The photon operator d₂ and the contact Uehling potential

Problem. Integrate out the electron loop at small momentum transfer and find the coefficient d₂ of the resulting photon operator. Derive the equivalent contact potential, the equivalent change of the Darwin coefficient c_D and the shift of the nS levels of a hydrogen-like ion. Evaluate the shift for the 1S level of B⁴⁺.

Solution

1. Premises and conventions

We use Heaviside–Lorentz units with ħ = c = 1. The electron has mass m and charge −e, with e > 0 and α = e²/(4π). The metric is (+, −, −, −), so ∂² = ∂²/∂t² − ∇². On a plane wave of four-momentum q, the operator ∂² becomes −q². The field tensor is F_μν = ∂_μ A_ν − ∂_ν A_μ, and a current J couples through the term −J^μ A_μ of the Lagrangian density.

(P1) The electron loop is taken with two photon legs and to first order in α. The charge e is renormalised at q² = 0.

(P2) The momentum carried by the photon satisfies |q²| ≪ m².

(P3) The nucleus is an infinitely heavy point charge Ze at the origin.

(P4) One electron is bound to it, with Zα ≪ 1. Its unperturbed states are those of H₀ = −∇²/(2m) + V₀, with V₀ = −Zα/r. Level shifts are taken in first-order perturbation theory.

2. The electron loop

The Feynman rules give ieγ^μ for a vertex, i(γ·p + m)/(p² − m² + i0) for an electron line, and a factor −1 and a trace for a closed loop. We regularise in D = 4 − 2ε dimensions and leave the i0 implicit. The photon self-energy is

iΠ^μν(q) = −e² ∫ d^Dp/(2π)^D N^μν / {(p² − m²)[(p + q)² − m²]},

N^μν = tr{γ^μ (γ·p + m) γ^ν [γ·(p + q) + m]}.

With tr 1 = 4, the traces of two and four γ matrices give

N^μν = 4{p^μ (p + q)^ν + p^ν (p + q)^μ − g^μν [p·(p + q) − m²]}.

Combine the denominators with Feynman's formula 1/(AB) = ∫₀¹ dx [(1 − x)A + xB]⁻², and shift the loop momentum to ℓ = p + xq. The denominator becomes (ℓ² − Δ)², where

w = x(1 − x), Δ = m² − w q².

Terms odd in ℓ integrate to zero, and by Lorentz symmetry ℓ^μ ℓ^ν may be replaced by g^μν ℓ²/D. Under the integral, therefore,

N^μν → 4{(2/D − 1) ℓ² g^μν − 2w q^μ q^ν + (m² + w q²) g^μν}. (1)

After Wick rotation the two integrals needed are

K ≡ ∫ d^Dℓ/(2π)^D 1/(ℓ² − Δ)² = i Γ(2 − D/2) Δ^(D/2 − 2)/(4π)^(D/2),

∫ d^Dℓ/(2π)^D ℓ²/(ℓ² − Δ)² = −i (D/2) Γ(1 − D/2) Δ^(D/2 − 1)/(4π)^(D/2).

Since (1 − D/2) Γ(1 − D/2) = Γ(2 − D/2), the second integral multiplied by (2/D − 1) equals −ΔK. The coefficient of g^μν inside the braces of (1) then integrates to (−Δ + m² + w q²)K = 2w q² K. The whole of (1), divided by (ℓ² − Δ)², integrates to 8wK T^μν, where

T^μν = q² g^μν − q^μ q^ν.

The self-energy is thus transverse, Π^μν = T^μν Π(q²), with

Π(q²) = −[8e²/(4π)^(2 − ε)] Γ(ε) ∫₀¹ dx w Δ^(−ε). (2)

The pole at ε = 0 does not depend on q². By (P1) it is removed by a counterterm proportional to F_μν F^μν that subtracts Π(0). For ε → 0,

Γ(ε)[Δ^(−ε) − (m²)^(−ε)] → −ln(Δ/m²),

and 8e²/(4π)² = 2α/π. The renormalised function Π_R(q²) = Π(q²) − Π(0) is

Π_R(q²) = (2α/π) ∫₀¹ dx w ln(1 − w q²/m²). (3)

3. Expansion at small momentum

Because 0 ≤ w ≤ 1/4, the power series of the logarithm converges uniformly in x for |q²| < 4m² and may be integrated term by term. The beta function gives ∫₀¹ w² dx = 1/30 and ∫₀¹ w³ dx = 1/140, so

Π_R(q²) = −[α/(15π)] q²/m² − [α/(140π)] q⁴/m⁴ − … (4)

Under (P2) we keep the first term. It is a polynomial in q, so it can be reproduced by a local operator.

4. Matching onto the photon operator

In momentum space,

∫ d⁴x F_μν F^μν = 2 ∫ d⁴q/(2π)⁴ A_μ(−q) T^μν A_ν(q).

The Maxwell term −(1/4) F_μν F^μν therefore contributes −(1/2) A_μ T^μν A_ν to the integrand of the action. The loop is a two-photon vertex iΠ_R T^μν, which is generated by the term +(1/2) Π_R A_μ T^μν A_ν. Their sum is

S = −(1/2) ∫ d⁴q/(2π)⁴ [1 − Π_R(q²)] A_μ(−q) T^μν A_ν(q). (5)

The effective theory contains no electron loop. Its photon Lagrangian is written as

L = −(1/4) F_μν F^μν + (d₂/m²) F_μν ∂² F^μν. (6)

With ∂² → −q², the second term adds −2d₂(q²/m²) A_μ T^μν A_ν to the integrand. The action of (6) thus has the form (5), with 1 + 4d₂q²/m² in place of 1 − Π_R. Comparison with (4) gives 4d₂ = α/(15π), that is,

d₂ = α/(60π). (7)

5. The contact potential

For the static field of the nucleus, E = −∇A₀, F_μν F^μν = −2E² and ∂² = −∇². With the charge density ρ = Ze δ³(r) of (P3), the Lagrangian (6) and the source term become

L = (1/2) E² + (2d₂/m²) E·∇²E − ρA₀.

Varying A₀ and integrating by parts gives the modified Gauss law

(1 + 4d₂∇²/m²) ∇·E = ρ.

The potential energy of the electron is V = −eA₀, so ∇²V = e∇·E and

(1 + 4d₂∇²/m²) ∇²V = 4πZα δ³(r).

Put V = V₀ + δV, with δV of first order in d₂. At order zero, ∇²V₀ = 4πZα δ³(r), which is solved by the Coulomb potential. At first order,

∇²[δV + (4d₂/m²) ∇²V₀] = 0.

The bracket is harmonic everywhere and vanishes at infinity, so it is zero by Liouville's theorem. Hence

δV = −(4d₂/m²) ∇²V₀ = −(16π Zα d₂/m²) δ³(r). (8)

Inserting (7) gives the contact Uehling potential

δV = −[4α(Zα)/(15m²)] δ³(r). (9)

It has the same sign as V₀ and is therefore attractive.

6. The equivalent Darwin coefficient

The coefficient c_D is defined by the Darwin term of the nonrelativistic Hamiltonian,

H_D = c_D ∇²V₀/(8m²) = c_D [πZα/(2m²)] δ³(r). (10)

In this normalisation the Foldy–Wouthuysen reduction of the Dirac equation gives c_D = 1. Equations (8) and (10) contain the same operator ∇²V₀. For one electron in the field of the nucleus, δV is therefore reproduced by a change δc_D with δc_D/8 = −4d₂:

δc_D = −32d₂ = −8α/(15π). (11)

One may keep d₂ in the photon Lagrangian, or set it to zero and add (11) to c_D. Doing both would count δV twice.

7. The level shift

By (P4) the shift is the expectation value of (9), which is proportional to the probability density at the origin. A state with nonzero orbital angular momentum vanishes there and is not shifted by (9). The normalised Coulomb S states have

|ψ_nS(0)|² = κ³/(πn³), κ = mZα.

It follows that

ΔE(nS) = −[4α(Zα)/(15m²)] (mZα)³/(πn³) = −(4/15)(α/π) m (Zα)⁴/n³. (12)

The same value follows from (10) and (11): the expectation value of H_D is c_D m(Zα)⁴/(2n³), and replacing c_D by −8α/(15π) gives (12).

8. Error of the contact form for the 1S level

An expectation value involves all momentum transfers, including those outside (P2). To find the resulting error, we repeat the calculation with the unexpanded function (3), keeping (P1), (P3) and (P4).

For a static field of wave number k we have q² = −k², and (5) with the source gives k²[1 − Π_R(−k²)] A₀(k) = Ze. To first order in α, the correction to the potential energy is the Uehling potential

δV_U(k) = −4πZα Π_R(−k²)/k².

The 1S density (κ³/π) exp(−2κr) has the Fourier transform [1 + k²/(4κ²)]⁻². Parseval's theorem and the angular integration give

ΔE_U = −(2Zα/π) ∫₀^∞ dk Π_R(−k²) [1 + k²/(4κ²)]⁻².

Insert (3), substitute k = 2κu and define b = 2Zα√w. The integrand has a fixed sign, so the order of integration may be exchanged. The integral over u is

J(b) = ∫₀^∞ du ln(1 + b²u²)/(1 + u²)².

Differentiation under the integral and partial fractions give dJ/db = (π/2) b/(1 + b)². Since J(0) = 0, we have J = (π/2) f(b), with

f(b) = ∫₀^b dt t/(1 + t)² = ln(1 + b) − b/(1 + b).

Therefore

ΔE_U = −(4α/π) m (Zα)² ∫₀¹ dx w f(2Zα√w). (13)

For t > 0 we have 1 − 2t < (1 + t)⁻² < 1, because (1 − 2t)(1 + t)² = 1 − 3t² − 2t³. Multiplying by t and integrating from 0 to b gives

b²/2 − 2b³/3 < f(b) < b²/2.

In (13), the term b²/2 = 2(Zα)²w reproduces (12) for n = 1. The cubic term requires ∫₀¹ w^(5/2) dx = Γ(7/2)²/Γ(7) and contributes (5/48) α m (Zα)⁵. Thus

0 < ΔE_U − ΔE(1S) < (5/48) α m (Zα)⁵,

or, after division by |ΔE(1S)|,

0 < [ΔE_U − ΔE(1S)]/|ΔE(1S)| < (25π/64) Zα. (14)

Within the premises, the contact form overestimates the magnitude of the 1S shift by a fraction that tends to zero with Zα.

The inequality (14) is shown in the figure, where the fraction [ΔE_U − ΔE(1S)]/|ΔE(1S)|, with (13) integrated numerically, is plotted with its upper bound against Z at fixed α. For light nuclei the error follows the bound closely and is nearly proportional to Z; at Z = 5, the case of B⁴⁺, it is 4.31 %. As Z increases, the error keeps growing but falls further below the bound.

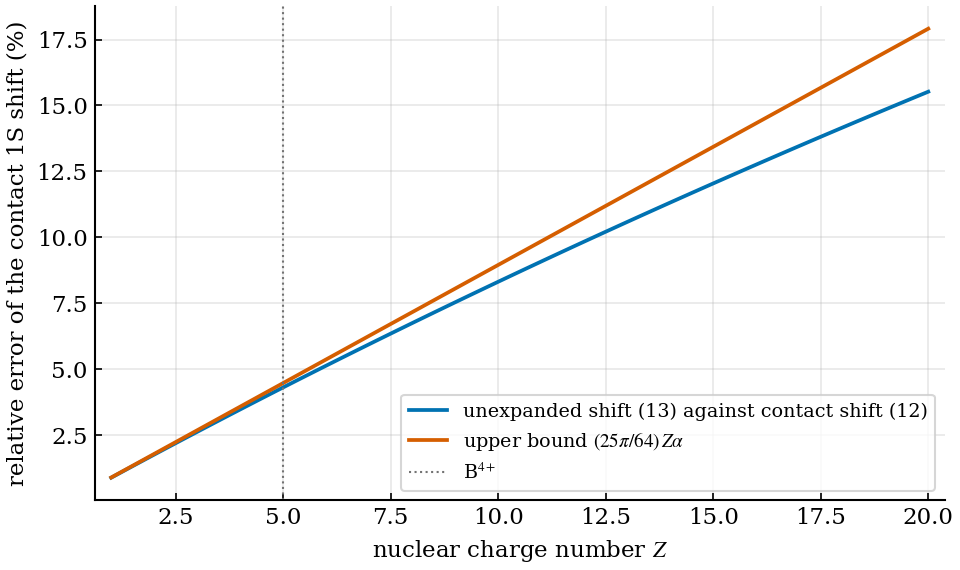

9. Numerical illustration: the 1S level of B⁴⁺

Here Z = 5 and n = 1. With α = 1/137.036 and mc² = 511.00 keV, the Coulomb parameter is Zα = 0.03649. At the momentum scale k = 2κ of the 1S density, the expansion parameter of (4) is k²/m² = (2Zα)² = 0.00533.

Equations (7) and (11) give the coefficients

d₂ = 3.87 × 10⁻⁵, δc_D = −0.00124.

Restoring ħ and c, equation (9) reads δV = −C δ³(r), with

C = (4/15) α (Zα) mc² [ħ/(mc)]³ = 2.089 × 10⁻⁶ eV Å³.

The density at the nucleus is

|ψ_1S(0)|² = (Zα mc/ħ)³/π = 268.5 Å⁻³.

The contact shift is therefore

ΔE(1S) = −C |ψ_1S(0)|² = −(4/15)(α/π)(Zα)⁴ mc² = −0.561 meV,

which corresponds to ΔE(1S)/h = −135.6 GHz.

Numerical integration of (13) gives ΔE_U = −0.537 meV. The relative difference in (14) is 4.31 %, below the bound of 4.48 %. For a point nucleus and Schrödinger wave functions, the operator d₂ thus lowers the 1S level of B⁴⁺ by 0.561 meV, and using the unexpanded function (3) instead reduces this lowering by 0.024 meV.